# Fock slab: the largest steady thermal voltage under direct current

## 1. Premises and conventions

A plane dielectric slab fills $-d/2\le x\le d/2$ between two metal electrodes. All quantities depend on $x$ alone.

1. **Steady state.** Temperature $T(x)$ and potential $\phi(x)$ do not change in time.
2. **Local Ohm law.** $J=\sigma(T)E$ with $E=-d\phi/dx$. The conductivity $\sigma>0$ depends on temperature, not on field or position.
3. **Fourier law.** The heat flux is $q=-\kappa(T)\,dT/dx$ with $\kappa>0$. Thermoelectric terms are left out of the model.
4. **Electrodes.** They pass the current without a voltage drop of their own.
5. **Faces.** Both are held at $T_0$. Section 7 replaces this premise by finite cooling.

Signs: $\phi(-d/2)-\phi(d/2)=V>0$, so $J>0$ and $\phi$ falls along $+x$. A prime means $d/dx$, $k$ is the Boltzmann constant, and $W$ is an activation energy.

*Thermal breakdown* here means that a steady state is lost when the voltage is raised.

## 2. Two conservation laws

Charge: in a steady state $dJ/dx=0$, so $J$ is the same at every $x$.

Energy: the heat flux grows by the Joule heat,

$$\frac{dq}{dx}=JE=\frac{J^2}{\sigma}.$$

Put $q=-\kappa T'$:

$$(\kappa T')'=-\frac{J^2}{\sigma}<0. \tag{1}$$

Consequence: $\kappa T'$ falls strictly with $x$. The two faces have equal temperature, so by Rolle's theorem $T'$ vanishes somewhere inside. A strictly falling function vanishes once at most. Hence there is one point $x_m$ with $T'=0$. The temperature rises before it and falls after it, and $T(x_m)=T_m$ is the maximum.

## 3. First integral

Since $J$ is constant and $E=-\phi'$, the energy law reads

$$\frac{d}{dx}\left(-\kappa T'+J\phi\right)=0.$$

The bracket is constant. At $x_m$ it equals $J\phi(x_m)$. Define $\psi=\phi-\phi(x_m)$. Then

$$\kappa T'=J\psi. \tag{2}$$

Replace $J$ by $-\sigma\psi'$ and divide by $\sigma$:

$$\frac{\kappa}{\sigma}\,T'=-\psi\psi'=-\frac{d}{dx}\frac{\psi^2}{2}.$$

Integrate from $x$ to $x_m$, where $\psi=0$. Between a face and $x_m$ the temperature is monotonic, so it can serve as the integration variable:

$$\int_{T(x)}^{T_m}\frac{\kappa}{\sigma}\,dT=\frac{\psi(x)^2}{2}. \tag{3}$$

Apply (3) at both faces. The left sides agree because both faces are at $T_0$. So $|\psi|$ is the same at both. As $\psi$ falls through zero inside the slab and its total drop is $V$, the face values are $+V/2$ and $-V/2$. Insert either:

$$\boxed{V^2=8\int_{T_0}^{T_m}\frac{\kappa(T)}{\sigma(T)}\,dT} \tag{4}$$

The thickness has dropped out.

**Check with constant coefficients.** For constant $\sigma$ and $\kappa$ the field is $V/d$, and (1) gives a parabola:

$$T-T_0=\frac{\sigma V^2}{2\kappa d^2}\left(\frac{d^2}{4}-x^2\right).$$

At $x=0$ this is $T_m-T_0=\sigma V^2/(8\kappa)$, as (4) demands.

## 4. What the result says about a maximum

**Each $T_m$ belongs to a steady state.** Choose any $T_m>T_0$.

- Equation (4) fixes $V$.
- Equation (3) fixes $T$ as a function of $\psi$ on $-V/2\le\psi\le V/2$.
- Integrating $J\,dx=-\sigma\,d\psi$ across the slab fixes the current:

$$Jd=\int_{-V/2}^{V/2}\sigma\bigl(T(\psi)\bigr)\,d\psi. \tag{5}$$

- The same relation, integrated part of the way, gives $x(\psi)$. Reversing the steps of Section 3 then returns (2), and differentiating (2) returns (1).

**Scaling.** The right side of (5) depends on $T_m$ but not on $d$. At fixed $T_m$, therefore, $V$ is independent of $d$, while $J$ and the mean field $V/d$ vary as $1/d$.

**Monotonic rise.** From (4),

$$\frac{dV^2}{dT_m}=\frac{8\kappa(T_m)}{\sigma(T_m)}>0.$$

With faces held at $T_0$ the voltage has no turning point. It has a finite upper bound if and only if the integral of $\kappa/\sigma$ converges as $T_m\to\infty$.

## 5. Exponential conductivity: a finite limit

Take constant $\kappa$ and

$$\sigma(T)=\sigma_0\,e^{a(T-T_0)},\qquad a>0,\quad \sigma_0=\sigma(T_0). \tag{6}$$

Then (4) becomes

$$V^2=\frac{8\kappa}{\sigma_0}\int_0^{T_m-T_0}e^{-a\theta}\,d\theta=\frac{8\kappa}{a\sigma_0}\left[1-e^{-a(T_m-T_0)}\right].$$

The bracket stays below 1 and tends to 1 as $T_m\to\infty$. So

$$\boxed{V<V_\infty,\qquad V_\infty^2=\frac{8\kappa}{a\sigma_0}} \tag{7}$$

$V_\infty$ is a least upper bound, approached but not reached. At $V\ge V_\infty$ the slab has no steady state.

**Current.** Define an angle $\beta$ by

$$\cos\beta=e^{-a(T_m-T_0)/2},\qquad 0<\beta<\pi/2.$$

The voltage is then $V=V_\infty\sin\beta$. For the law (6), equation (3) reads

$$\frac{\kappa}{a\sigma_0}\left[e^{-a(T-T_0)}-\cos^2\beta\right]=\frac{\psi^2}{2}.$$

Solve for the exponential, using $\kappa/(a\sigma_0)=V_\infty^2/8$:

$$e^{-a(T-T_0)}=\cos^2\beta+y^2,\qquad y=\frac{2\psi}{V_\infty}.$$

Since $\sigma=\sigma_0/(\cos^2\beta+y^2)$ and $d\psi=(V_\infty/2)\,dy$, equation (5) gives

$$Jd=\frac{\sigma_0V_\infty}{2}\int_{-\sin\beta}^{\sin\beta}\frac{dy}{\cos^2\beta+y^2}.$$

The antiderivative is $\arctan(y/\cos\beta)/\cos\beta$. Its value between the limits is $2\beta/\cos\beta$. The current–voltage curve in parametric form is

$$V=V_\infty\sin\beta,\qquad J=\frac{\sigma_0V_\infty}{d}\,\frac{\beta}{\cos\beta}. \tag{8}$$

- $\beta\to0$: $J\to\sigma_0V/d$, the cold Ohm law.
- $\beta\to\pi/2$: $J\to\infty$ while $V\to V_\infty$.

**Profile.** Integrating $J\,dx=-\sigma\,d\psi$ from the midplane gives $y=-\cos\beta\tan(2\beta x/d)$. Insert this in the expression for $e^{-a(T-T_0)}$:

$$T-T_0=\frac{2}{a}\ln\frac{\cos(2\beta x/d)}{\cos\beta}. \tag{9}$$

At $x=\pm d/2$ the logarithm vanishes, as required. Two derivatives of (9) satisfy (1) with the current (8).

## 6. Arrhenius conductivity: a scale, not a bound

Now let

$$\sigma(T)=\sigma_0\exp\left[\frac{W}{k}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{10}$$

**Tangent law.** The slope of $\ln\sigma$ is $W/(kT^2)$. Matching it at $T_0$ to the slope $a$ of (6) gives

$$a=\frac{W}{kT_0^2},\qquad V_\infty^2=\frac{8\kappa kT_0^2}{W\sigma_0}. \tag{11}$$

This $V_\infty$ bounds the voltage of the tangent law. It does not bound the voltage of the law (10), for two reasons.

**The Arrhenius slab lies higher.** With $\theta=T-T_0>0$,

$$\frac{W}{k}\left(\frac1{T_0}-\frac1T\right)=\frac{W\theta}{kT_0T}<\frac{W\theta}{kT_0^2}=a\theta.$$

At each $T>T_0$ the Arrhenius conductivity is the smaller one. By (4), for equal $T_m$ the Arrhenius slab carries the larger voltage.

**The integral diverges.** Let $w=W/(kT_0)$. As $T$ rises, $\sigma$ stays below $\sigma_0e^{w}$. Hence for constant $\kappa$

$$V^2>\frac{8\kappa}{\sigma_0}e^{-w}(T_m-T_0),$$

which grows without limit. With faces held at $T_0$, the law (10) gives a steady state at every voltage.

**Voltage at a temperature cap.** A largest voltage follows once a highest allowed temperature $T_{cap}$ is prescribed. Put $u=T/T_0$ and $U=T_{cap}/T_0$:

$$V_{cap}^2=\frac{8\kappa T_0}{\sigma_0}\,G(U),\qquad G(U)=\int_1^{U}e^{-w(1-1/u)}\,du. \tag{12}$$

For a closed form, note that the derivative of $u\,e^{w/u}$ is $e^{w/u}-(w/u)e^{w/u}$, and that of $-w\,\mathrm{Ei}(w/u)$ is $+(w/u)e^{w/u}$. Their sum is $e^{w/u}$. Therefore

$$G(U)=e^{-w}\left[Ue^{w/U}-e^{w}-w\,\mathrm{Ei}(w/U)+w\,\mathrm{Ei}(w)\right]. \tag{13}$$

Here $\mathrm{Ei}$ is the exponential integral with $d\,\mathrm{Ei}(z)/dz=e^z/z$. In these variables $V_\infty^2=8\kappa T_0/(\sigma_0w)$, so the Arrhenius slab passes $V_\infty$ where $G(U)=1/w$.

## 7. Finite cooling: from $\sqrt d$ to a constant

Replace premise 5. Each face now gives the heat flux $h(T_{face}-T_0)$ to a coolant at $T_0$, with the same $h>0$ on both sides. Return to the exponential law (6) with constant $\kappa$.

**Both faces are hotter than the coolant.** Suppose the right face were at or below $T_0$. Its boundary condition would give $T'\ge0$ there. As $\kappa T'$ falls with $x$, it would be positive everywhere to the left. The left face would then be colder than the right one, hence below $T_0$, and would take in heat. That requires $T'<0$ at the left face: a contradiction. The mirror argument covers the left face. So heat leaves through both faces, and an interior maximum exists.

**The faces have equal temperature.** By (2), the heat leaving a face is $J|\psi|$, so the hotter face would have the larger $|\psi|$. By (3), the hotter face would have the smaller $|\psi|$. Both hold together if and only if the temperatures agree. Call the common value $T_s$.

**Reuse of Section 5.** Equations (8) hold with $T_s$ in place of $T_0$. The face conductivity is $\sigma_s=\sigma_0e^{a(T_s-T_0)}$. Since the limit voltage varies as $\sigma_s^{-1/2}$,

$$V=V_\infty e^{-a(T_s-T_0)/2}\sin\beta. \tag{14}$$

**Heat balance.** Half the Joule power per area leaves through each face. With the limit voltage $V_s$ for the face conductivity, $V_s^2=8\kappa/(a\sigma_s)$,

$$\frac{JV}{2}=\frac{\sigma_sV_s^2}{2d}\,\beta\tan\beta=\frac{4\kappa}{ad}\,\beta\tan\beta=h(T_s-T_0).$$

Define the Biot number $B=hd/\kappa$. Then

$$a(T_s-T_0)=\frac4B\,\beta\tan\beta,$$

and (14) becomes

$$\frac{V}{V_\infty}=\sin\beta\,\exp\left(-\frac2B\,\beta\tan\beta\right). \tag{15}$$

**Turning point.** The voltage vanishes at $\beta\to0$ and at $\beta\to\pi/2$. So there is a maximum between. Set the derivative of the logarithm of (15) to zero:

$$\cot\beta=\frac2B\left(\tan\beta+\frac{\beta}{\cos^2\beta}\right).$$

Solve for $B$:

$$B=\frac{2\tan\beta\,(\beta+\sin\beta\cos\beta)}{\cos^2\beta}. \tag{16}$$

Multiplied out, the right side is $2\tan^2\beta+2\beta\tan\beta/\cos^2\beta$. It rises from 0 to infinity on $0<\beta<\pi/2$. Each $B$ thus has one root $\beta_c$, and the maximum voltage $V_c$ is unique. Above $V_c$ there is no steady state.

**Compact form.** Let $p=(2/B)\beta_c\tan\beta_c$. Using (16),

$$p=\left(\frac{\tan\beta_c}{\beta_c}+\frac1{\cos^2\beta_c}\right)^{-1},\qquad \boxed{V_c=V_\infty\,e^{-p}\sin\beta_c} \tag{17}$$

The face heating at the maximum is $T_s-T_0=2p/a$.

**Thickness exponent.** Differentiate $\ln V_c$ with respect to $\ln B$. The change of $\beta_c$ does not contribute, because the derivative with respect to $\beta$ vanishes at the maximum. The explicit $B$ in (15) leaves

$$\frac{d\ln V_c}{d\ln B}=\frac2B\,\beta_c\tan\beta_c=p.$$

For fixed $h$ and $\kappa$, $B\propto d$, so $p$ is the local exponent in $V_c\propto d^{\,p}$. Both terms in the bracket of (17) rise with $\beta_c$, from 1 to infinity. Hence $p$ falls from $1/2$ to 0 as the slab thickens.

- **Thin limit, $B\to0$.** Equation (16) gives $B\to4\beta_c^2$, and $p\to1/2$:

$$V_c^2\to V_\infty^2\,\frac{B}{4e}=\frac{2hd}{e\,a\,\sigma_0}. \tag{18}$$

This is the $\sqrt d$ law, and $\kappa$ has cancelled.

- **Thick limit, $B\to\infty$.** Now $\beta_c\to\pi/2$ and $p\to0$, so $V_c\to V_\infty$.

## 8. Arrhenius slab with weak cooling

Assume that the temperature $T$ is uniform across the slab. Equating Joule heat and surface loss gives

$$\frac{\sigma(T)V^2}{d}=2h(T-T_0).$$

Insert (10) and differentiate the logarithm:

$$\frac{d\ln V^2}{dT}=\frac1{T-T_0}-\frac{W}{kT^2}.$$

Setting this to zero gives $T^2-(W/k)T+(W/k)T_0=0$. For $W>4kT_0$ the roots are

$$T_\mp=\frac{W}{2k}\left(1\mp\sqrt{1-\frac{4kT_0}{W}}\right). \tag{19}$$

The derivative is positive below $T_-$, negative between the roots, and positive above $T_+$. So $V$ has a local maximum at $T_-$,

$$V_-^2=\frac{2hd\,(T_--T_0)}{\sigma_0}\exp\left[-\frac{W}{k}\left(\frac1{T_0}-\frac1{T_-}\right)\right]. \tag{20}$$

Just above $V_-$ the remaining steady state has $T>T_+$. If $T_+$ exceeds the permitted temperature, no permitted steady state is left there: weak cooling restores a breakdown voltage to the Arrhenius law.

## 9. Numerical illustration: a zirconia layer at 900 K

**System.** A model layer of yttria-stabilised zirconia in an oxide stack, between metal electrodes, with coolant or face temperature $T_0=$ 900 K. The material parameters are assumed, so the results belong to the model:

- $\kappa=$ 2 W/(m K), assumed constant;
- $\sigma_0=$ 0.5 S/m at $T_0$, assumed;
- $W=$ 1 eV, assumed;
- highest permitted temperature $T_{cap}=$ 1500 K, assumed.

**Faces at $T_0$.** From (11), $1/a=$ 69.8 K and

$V_\infty=$ 47.3 V.

This is the upper bound for the tangent exponential law at any thickness.

With the Arrhenius law itself, $w=$ 12.9. The voltage passes $V_\infty$ when the midplane reaches 1080 K. At the temperature cap, (12) gives $V_{cap}=$ 51.5 V. The tangent law gives 47.3 V at the same midplane temperature, a smaller value, as Section 6 requires.

**Finite cooling.** Take an assumed $h=$ 2 × 10⁵ W/(m² K) at each face and four assumed thicknesses. Equations (16) and (17), with the tangent law, give the table. The midplane heating follows from (9) with $T_s$ in place of $T_0$: $T_m-T_0=2(p-\ln\cos\beta_c)/a$.

| $d$ (µm) | $B$ | $p$ | $T_s-T_0$ (K) | $T_m-T_0$ (K) | $V_c$ (V) |
|---|---|---|---|---|---|
| 1 | 0.100 | 0.492 | 68.7 | 70.4 | 4.50 |
| 10 | 1.00 | 0.434 | 60.5 | 75.1 | 13.3 |
| 100 | 10.0 | 0.241 | 33.7 | 104 | 29.5 |
| 1000 | 100 | 0.0774 | 10.8 | 175 | 41.6 |

The exponent $p$ falls down the table, and $V_c$ rises towards $V_\infty$.

The maximum voltage $V_c$ of the tangent law is plotted against the thickness $d$ on logarithmic axes, with $h=$ 2 × 10⁵ W/(m² K), $T_0=$ 900 K and the material parameters above held fixed. It follows the $\sqrt d$ law (18) for thin layers and levels off towards $V_\infty$ for thick ones. The two limiting lines cross at $B=4e$, here $d=$ 109 µm, where $V_c$ lies clearly below both.

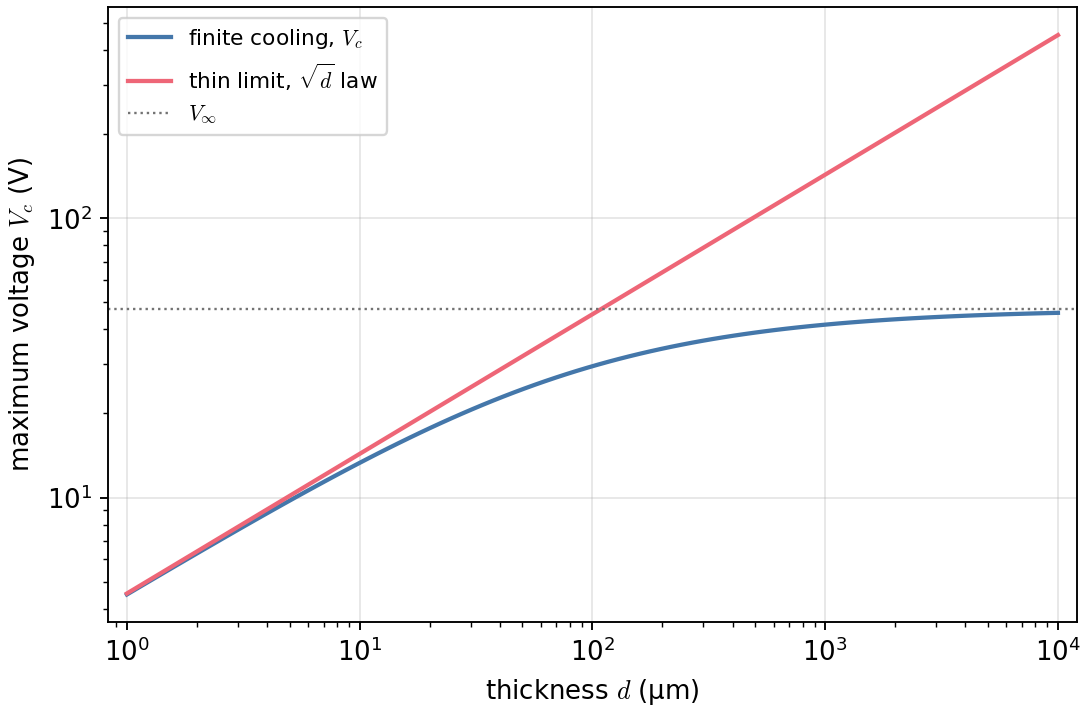

**Thinnest layer.** The thin-limit formula (18) gives 4.53 V for $d=$ 1 µm. The uniform-temperature Arrhenius model has its local maximum at $T_-=$ 983 K, with $V_-=$ 4.73 V from (20). The upper root $T_+$ lies above the assumed cap. Just above $V_-$, this model layer therefore has no permitted steady state.